\section{Geometric decline of growth caused by double reactions}

A molecule with two reactive groups can extend a film in molecular layer deposition by binding at one end and offering the other end to the next reactant. If it binds at both ends, it consumes two surface sites and offers none. This section derives how such double reactions reduce the site density and the growth per cycle, and gives the total thickness in closed form. The reactants are diethylzinc, $\mathrm{Zn(C_2H_5)_2}$, called A, and 1,10-decanediol, $\mathrm{HO(CH_2)_{10}OH}$, called B.

\subsection{Premises and conventions}

All densities are numbers per unit of a fixed, planar substrate area. A cycle consists of a pulse of A, a purge, a pulse of B and a purge. The premises are as follows.
\begin{enumerate}
\item Before each pulse of A the reactive sites are hydroxyl groups; before each pulse of B they are zinc-bound ethyl groups.
\item One reactive group of an arriving molecule reacts with one site and releases one ethane molecule. Each pulse consumes all sites present at its start, and the purge removes all unbound molecules.
\item Of the molecules bound during a pulse of X (X = A or B), a fraction $f_X$ has reacted at both ends when the pulse ends, and the fraction $1-f_X$ has reacted at one end. The fractions satisfy $0\le f_X\le 1$ and are the same in every cycle.
\item No sites are renewed, no bound molecule leaves, and no reactions other than those named take place.
\item The film has a constant mass density $\rho$. Thickness means the mass gained per area divided by $\rho$.
\end{enumerate}

The fraction $f_X$ counts molecules, not sites. This choice fixes the form of the result below.

\subsection{One half-reaction}

Let $\sigma$ be the site density at the start of a pulse, $N_1$ the density of molecules that bind at one end, and $N_2$ the density of those that bind at both ends. Complete consumption of the sites and the definition of $f$ give
\begin{equation}
N_1+2N_2=\sigma,\qquad N_2=f\,(N_1+N_2).
\end{equation}
With $N=N_1+N_2$, the second relation gives $N_2=fN$ and $N_1=(1-f)N$. The first then becomes $(1-f)N+2fN=(1+f)N=\sigma$, so that
\begin{equation}
N=\frac{\sigma}{1+f}.
\end{equation}
Each singly bound molecule carries one new site, and each doubly bound molecule carries none. The new site density is therefore
\begin{equation}
\sigma'=N_1=r(f)\,\sigma,\qquad r(f)=\frac{1-f}{1+f}.
\end{equation}

The same factor follows from counting sites. The share of the old sites that is used up in double reactions is $2N_2/\sigma=2f/(1+f)$. The other old sites are replaced one for one, hence $r=1-2f/(1+f)$, which equals the expression above. The loss per site is thus $2f/(1+f)$, while the fraction of molecules that bind twice is $f$.

\subsection{One full cycle}

Let $s_{n-1}$ be the hydroxyl density before cycle $n$, with $n=1,2,\dots$, and let $e_n$ be the ethyl site density after the pulse of A in that cycle. Write $r_A=r(f_A)$ and $r_B=r(f_B)$. Applying the half-reaction result twice gives
\begin{equation}
e_n=r_A s_{n-1},\qquad s_n=r_B e_n=q\,s_{n-1},\qquad
q=r_Ar_B .
\end{equation}
By induction,
\begin{equation}
s_n=s_0\,q^{\,n}.
\end{equation}
The densities of molecules bound in cycle $n$ are
\begin{equation}
a_n=\frac{s_{n-1}}{1+f_A},\qquad
b_n=\frac{r_A s_{n-1}}{1+f_B}
\end{equation}
for A and B respectively. Both are proportional to $s_{n-1}$.

To obtain the thickness, let $m_A$, $m_B$ and $m_E$ be the molecular masses of diethylzinc, decanediol and ethane. Every consumed site releases one ethane molecule, so cycle $n$ releases $s_{n-1}+e_n$ of them per area. The mass balance gives the growth per cycle
\begin{equation}
h_n=\frac{a_nm_A+b_nm_B-(s_{n-1}+e_n)m_E}{\rho}.
\end{equation}
Inserting the densities and collecting the factor $s_{n-1}$ yields
\begin{equation}
h_n=\frac{s_{n-1}}{\rho}\left[\frac{m_A}{1+f_A}-m_E
+r_A\left(\frac{m_B}{1+f_B}-m_E\right)\right].
\end{equation}
The bracket does not depend on $n$, and it is positive. Indeed, $1+f_X\le 2$, so it suffices that $m_A>2m_E$ and $m_B>2m_E$. The first inequality holds because $m_A-2m_E=m_{\mathrm{Zn}}-2m_{\mathrm{H}}>0$. The second holds because $\mathrm{C_{10}H_{22}O_2}$ contains more carbon and more hydrogen than two molecules of $\mathrm{C_2H_6}$. Since $s_{n-1}=s_0q^{n-1}$,
\begin{equation}
h_n=h_1q^{\,n-1}.
\end{equation}
The growth per cycle decays geometrically when $0<q<1$. If either fraction equals one, then $q=0$ and growth ends within the first cycle. If both fractions vanish, then $q=1$ and the growth per cycle is constant.

The ratio of successive growths determines the product $r_Ar_B$, not the two fractions separately. Under the further premise $f_A=f_B=f$, one has $\sqrt q=r(f)$, which inverts to
\begin{equation}
f=\frac{1-\sqrt q}{1+\sqrt q}.
\end{equation}

\subsection{The total thickness}

Let $H_N$ be the thickness after $N$ cycles. For $q<1$ the finite geometric sum and its limit are
\begin{equation}
H_N=\sum_{n=1}^{N}h_n=h_1\frac{1-q^N}{1-q},\qquad
H_\infty=\frac{h_1}{1-q}.
\end{equation}
Hence the total is finite, and the fraction of it still missing after $N$ cycles is $q^N$.

The denominator can be expressed through the double-reaction fractions:
\begin{equation}
1-q=\frac{(1+f_A)(1+f_B)-(1-f_A)(1-f_B)}{(1+f_A)(1+f_B)}
=\frac{2(f_A+f_B)}{(1+f_A)(1+f_B)}.
\end{equation}
Summing $a_n$ and $b_n$ over all cycles then gives the total numbers of bound molecules per area,
\begin{equation}
A_\infty=\frac{s_0}{(1+f_A)(1-q)}=\frac{s_0(1+f_B)}{2(f_A+f_B)},
\end{equation}
\begin{equation}
B_\infty=\frac{r_As_0}{(1+f_B)(1-q)}=\frac{s_0(1-f_A)}{2(f_A+f_B)}.
\end{equation}

These totals obey an independent site balance. A singly bound molecule replaces one site by another; a doubly bound molecule removes two. Since no sites remain in the limit, the removed sites must add up to $s_0$. The totals satisfy this condition:
\begin{equation}
2(f_AA_\infty+f_BB_\infty)
=s_0\frac{f_A(1+f_B)+f_B(1-f_A)}{f_A+f_B}=s_0 .
\end{equation}

The total number of ethane molecules released per area follows from $1+r_A=2/(1+f_A)$:
\begin{equation}
\sum_{n=1}^{\infty}(s_{n-1}+e_n)=\frac{(1+r_A)s_0}{1-q}=2A_\infty .
\end{equation}
Both ethyl groups of every bound diethylzinc molecule have therefore left in the limit. The total mass gained per area is $A_\infty(m_A-2m_E)+B_\infty m_B$. With $m_A-2m_E=m_{\mathrm{Zn}}-2m_{\mathrm{H}}$, the total thickness becomes
\begin{equation}
H_\infty=\frac{s_0}{2\rho(f_A+f_B)}
\left[(1+f_B)(m_{\mathrm{Zn}}-2m_{\mathrm{H}})+(1-f_A)m_B\right].
\end{equation}

For $f_A=f_B=f$ the prefactor is $s_0/(4\rho f)$. As $f\to0$, the product $fH_\infty$ tends to $h^{(0)}/4$, where $h^{(0)}=s_0(m_{\mathrm{Zn}}-2m_{\mathrm{H}}+m_B)/\rho$ is the constant growth per cycle without double reactions. In this limit the total thickness thus diverges as $1/f$.

\subsection{What makes the total finite}

Two premises can be varied to show which of them the finite total needs.

\paragraph{Varying fractions.} Since $\mathrm{d}r/\mathrm{d}f=-2/(1+f)^2<0$, a larger fraction gives a smaller $r$. Suppose that $f_B$ varies from cycle to cycle but never falls below some $f_{\min}>0$. Then $s_n\le s_0\,r(f_{\min})^n$. The mass gained in cycle $n$ is at most $(m_A+m_B)s_{n-1}$, because $a_n\le s_{n-1}$ and $b_n\le s_{n-1}$. Comparison with a geometric series shows that the total remains finite. Constancy of the fractions is thus not necessary for a finite total.

A fraction that falls in proportion to the site density gives a different outcome. Let $\sigma_j$ be the site density after $j$ half-reactions, with $\sigma_0=s_0$, and let the next half-reaction have $f=\kappa\sigma_j$, where $0<\kappa s_0<1$. Then
\begin{equation}
\sigma_{j+1}=\sigma_j\frac{1-\kappa\sigma_j}{1+\kappa\sigma_j},\qquad
\frac1{\sigma_{j+1}}-\frac1{\sigma_j}=\frac{2\kappa}{1-\kappa\sigma_j}
\le C,\qquad C=\frac{2\kappa}{1-\kappa s_0}.
\end{equation}
The inequality holds because $\sigma_j$ is positive and decreasing. Summing it over $j$ steps gives $\sigma_j\ge s_0/(1+Cs_0j)$. The mass gained per consumed site is at least the smaller of $m_A/2-m_E$ and $m_B/2-m_E$, both positive. The total thickness is therefore bounded below by a positive multiple of a divergent harmonic-type series, and it is infinite although the growth per cycle tends to zero.

\paragraph{Site renewal.} Return to constant fractions with $q<1$, and let a process without mass gain add $g>0$ hydroxyl sites per area at the end of each cycle. Then $s_n=qs_{n-1}+g$. The stationary density satisfies $s_*=qs_*+g$, so $s_*=g/(1-q)$. Subtracting the two relations gives $s_n-s_*=q(s_{n-1}-s_*)$, hence
\begin{equation}
s_n=\frac{g}{1-q}+\left(s_0-\frac{g}{1-q}\right)q^n.
\end{equation}
The growth per cycle now tends to the positive value $h_1s_*/s_0$, and the total thickness grows without bound.

\subsection{Numerical illustration: decanediol and diethylzinc}

Consider a model film with an assumed initial hydroxyl density $s_0=$ 4 nm$^{-2}$ and an assumed mass density $\rho=$ 1.3 g\,cm$^{-3}$. The double-reaction fractions are assumed to be $f_A=$ 0.02 for diethylzinc and $f_B=$ 0.10 for decanediol. The given atomic masses are 1.008 amu for H, 12.011 amu for C, 15.999 amu for O and 65.38 amu for Zn. They give $m_A=$ 123.50 amu, $m_B=$ 174.28 amu and $m_E=$ 30.07 amu.

The half-reaction factors are $r_A=$ 0.961 and $r_B=$ 0.818. Their product is $q=$ 0.786, the factor by which the growth per cycle falls from one cycle to the next. The mass balance of the first cycle gives $h_1=$ 1.10 nm. Later cycles follow from $h_n=h_1q^{n-1}$ and the finite sum for $H_n$:

\begin{center}
\begin{tabular}{ccc}
\hline
Cycle $n$ & $h_n$ (nm) & $H_n$ (nm)\\
\hline
1 & 1.10 & 1.10\\
2 & 0.861 & 1.96\\
4 & 0.532 & 3.16\\
8 & 0.203 & 4.37\\
20 & 0.0113 & 5.08\\
\hline
\end{tabular}
\end{center}

The last row is the first cycle after which the missing fraction $q^n$ is below 0.01. The closed formula gives the total thickness $H_\infty=$ 5.12 nm, which equals 4.67 times the growth in the first cycle. In this model, further cycles cannot carry the film beyond that thickness unless sites are renewed.

With double reactions the thickness $H_N$ levels off, whereas without them it rises in proportion to the number of cycles $N$. The plot shows this for three values of $f_B$ at fixed $f_A=$ 0.02, next to the straight line for $f_A=f_B=0$, all with $s_0=$ 4 nm$^{-2}$ and $\rho=$ 1.3 g\,cm$^{-3}$; the curves join the values at whole $N$. The larger $f_B$ is, the sooner the curve bends away from the straight line and the thinner the film remains.

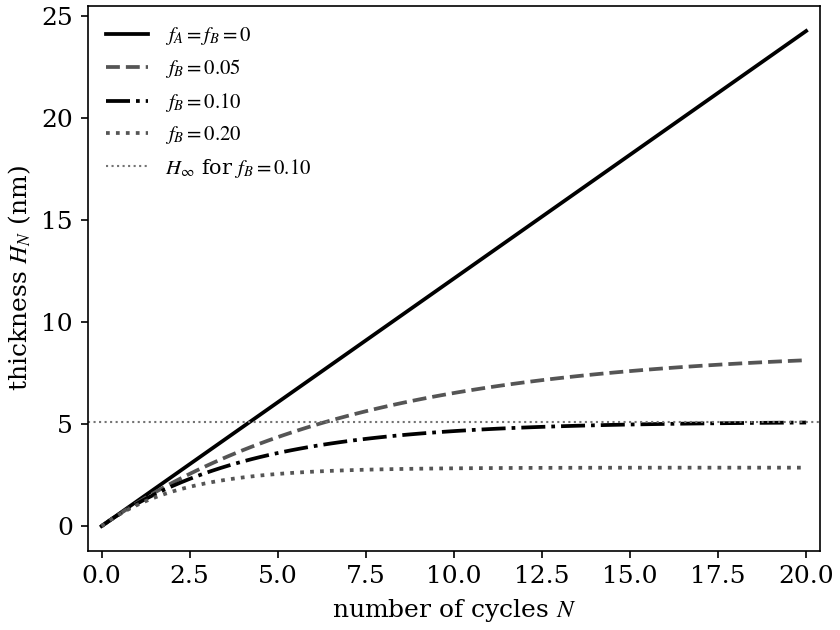

